**Ion-neutral synergy at the floor of a passivated via**

Fluorine atoms feed the floor of a silicon via, and SF₅⁺ ions remove the fluorinated layer. The number of F atoms reaching the floor depends on how many stick there, and the number that stick depends on how many sites the ions have cleared. Flux and coverage must therefore be found together. Pause at each "Predict" and write down your answer before reading on.

**Premises and symbols**

All fluxes are one-way numbers of particles per unit area and time.

1. The via is a straight round cylinder with an open mouth and a flat floor of equal area. F atoms enter the mouth with flux Jn, uniformly and with a cosine distribution of directions. They collide with surfaces and not with one another.
2. The passivated sidewall consumes no fluorine. It returns each F atom diffusely.
3. K is the probability that an atom entering one end of the open cylinder with a uniform cosine distribution leaves through the other end, with 0 < K ≤ 1. By mirror symmetry K is the same in both directions.
4. A fraction x of the floor sites is bare, and 1 − x is covered by one F atom per site. The fraction x is uniform over the floor. An F atom sticks with probability S on a bare site (0 < S ≤ 1) and with probability zero on a covered one. Atoms that do not stick leave the floor uniformly with a cosine distribution.
5. Ions reach the floor with flux Ji, without loss to the sidewall. Each removes on average b(1 − x) adsorbed F atoms, bound in etch product. The product escapes without redepositing. Fluorine carried by the ion does not join the adsorbed layer, and there is no removal without ions.
6. Coverage and gas fluxes are steady at the current depth.

**Step 1. The flux that reaches the floor**

Let Γ be the total F flux striking the floor, counting every visit. By premise 4 the mean sticking probability is s = Sx.

*Predict: which two streams make up Γ?*

The first stream comes from the mouth for the first time: KJn. The second consists of atoms that left the floor without sticking, (1 − s)Γ, and failed to escape, which has probability 1 − K. Hence

Γ = KJn + (1 − K)(1 − s)Γ.

Collecting Γ gives 1 − (1 − K)(1 − s) = K + s − Ks, so

Γ = KJn / (K + s − Ks).

Divide numerator and denominator by K and define the transport resistance g = 1/K − 1:

**Γ = Jn / (1 + gSx).**

If nothing sticks, Γ = Jn at any depth: the via fills until its floor receives the same flux as its mouth. Depletion needs both a resistance g and consumption Sx.

**Step 2. The site balance**

*Predict: what must equal what for the coverage to stay constant?*

F atoms are adsorbed at the rate SxΓ per unit area and removed at the rate bJi(1 − x). Equate the two, divide by Jn, and define the ion removal ratio r = bJi/Jn, with r > 0:

**Sx / (1 + Sgx) = r(1 − x).** (A)

Both sides equal the normalized rate y, the number of F atoms removed from the floor per F atom incident on an equal area at the mouth.

**Step 3. One physical solution**

*Predict: can (A) have two solutions between x = 0 and x = 1?*

The left side has derivative S/(1 + Sgx)² > 0, so it rises from zero. The right side falls from r to zero. They cross once, strictly between 0 and 1.

To find the crossing, multiply (A) by 1 + Sgx:

Sx = r(1 − x)(1 + Sgx) = r + (rSg − r)x − rSgx².

Moving all terms to one side gives

**rSg x² + (S + r − rSg)x − r = 0.** (B)

Write B = S + r − rSg and D = B² + 4r²Sg. For g > 0 the product of the two roots is −1/(Sg), which is negative. One root is therefore negative, and the physical one takes the plus sign:

x = (−B + √D) / (2rSg).

Multiply numerator and denominator by B + √D. The numerator becomes D − B² = 4r²Sg, and

**x = 2r / (B + √D), y = r(1 − x).** (C)

This form also covers g = 0, where B = √D = S + r and x = r/(S + r).

**Step 4. The two limits**

*Predict: with S and g fixed, what sets the rate when r is very small, and what sets it when r is very large?*

Small r: ions are scarce. Since 1 − x ≤ 1 and 1 + Sgx ≤ 1 + Sg, the balance gives x ≤ r(1 + Sg)/S, which tends to zero. The floor is covered, y/r → 1, and the removal rate tends to bJi. The resistance g has dropped out.

Large r: neutrals are scarce. The left side of (A) is at most S, so 1 − x ≤ S/r, which tends to zero. The floor is bare. Putting x → 1 into the left side of (A) gives

**y → S / (1 + Sg) = KS / (K + S − KS).** (D)

The removal rate tends to JnS/(1 + Sg), in which the ion flux no longer appears.

Because x < 1 and the left side of (A) rises with x, y is below S/(1 + Sg) at every finite r. Because x > 0, y is also below r. These are the two ceilings on the rate.

**Step 5. Dependence on depth**

*Predict: as g grows at fixed r and S, does the floor become barer or more covered?*

Differentiate (A) with respect to g, writing x′ = dx/dg:

(Sx′ − S²x²) / (1 + Sgx)² = −rx′.

Solving for x′,

x′ = S²x² / [S + r(1 + Sgx)²] > 0, and dy/dg = −rx′ < 0.

A larger resistance makes the floor barer and the etching slower. This is aspect-ratio-dependent etching for any via whose g increases with depth.

*Predict: suppose you keep the bare fraction x₀ = r/(S + r) of an open surface and correct the flux alone. Is your rate too high or too low?*

It is too low. For g > 0 the true x exceeds x₀, and the left side of (A) rises with x. Clearing more sites raises the capture probability and recovers part of the rate lost to transport.

**Step 6. From fluorine balance to etch velocity**

Add the premise that all silicon leaves as SiF₄, so four F atoms carry away one Si atom. With n silicon atoms per unit volume, the floor advances at

v = bJi(1 − x)/(4n) = Jn y/(4n).

**Numerical illustration: F atoms and SF₅⁺ in a silicon via**

The given fluxes are Jn = 5 × 10¹⁷ cm⁻² s⁻¹ for F atoms and Ji = 2 × 10¹⁶ cm⁻² s⁻¹ for SF₅⁺. The given depth-to-diameter ratio is A = 10.

The model parameters are an assumed bare-site sticking probability S = 0.5, an assumed removal number b = 10 F atoms per ion at full coverage, and an assumed silicon density n = 5 × 10²² cm⁻³. The transmission follows the assumed relation K = 1/(1 + cA) with an assumed coefficient c = 0.75, which makes g = cA. The results below belong to this model.

First the dimensionless inputs:

- K = 0.118 and g = 7.50
- r = bJi/Jn = 0.400
- B = S + r − rSg = −0.600
- D = B² + 4r²Sg = 2.76

*Predict: will more or less than half of the floor be bare?*

Equation (C) gives x = 0.754, so more than half is bare. The remaining results, beside those for an open surface with g = 0, are:

| Quantity | Open surface | Via floor |
|---|---|---|
| Bare fraction x | 0.444 | 0.754 |
| Floor flux Γ/Jn | 1 | 0.261 |
| Normalized rate y | 0.222 | 0.0985 |
| Etch velocity v (nm/s) | 5.56 | 2.46 |

The via etches at 0.443 times the open-surface rate. Keeping the open-surface coverage and correcting the flux alone would give y = 0.0833, below the self-consistent value. The neutral-starved ceiling (D) is 0.105, and the floor runs at 0.936 of it. At this depth, raising the ion flux without limit could therefore multiply the etch velocity by no more than 1.07.

At what ion flux does the via floor pass from ion-starved to neutral-starved? The plot shows the normalized rate y against Ji together with its two ceilings, with Jn = 5 × 10¹⁷ cm⁻² s⁻¹, S = 0.5, b = 10 and g = 7.50 held fixed. The ceilings cross at Ji = 5.26 × 10¹⁵ cm⁻² s⁻¹, and around this flux y bends gradually from one to the other, staying below both.

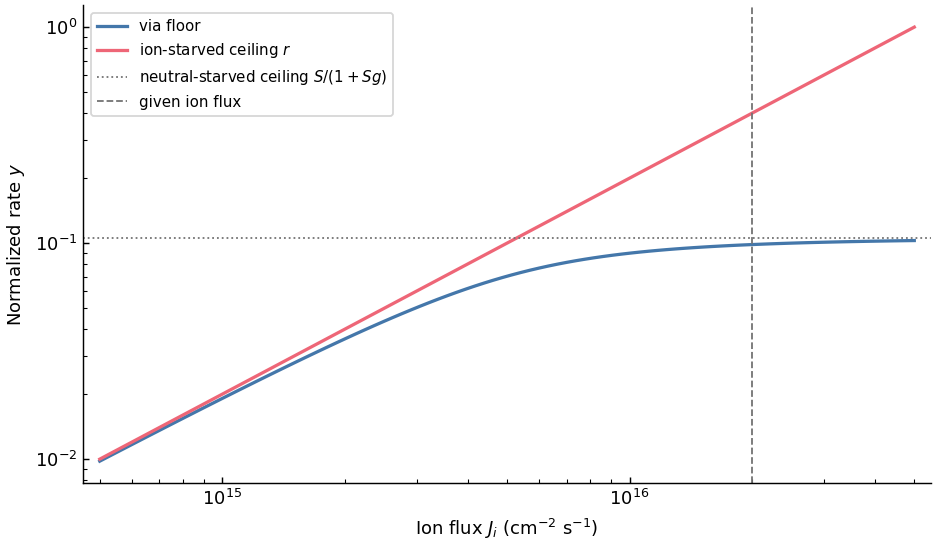

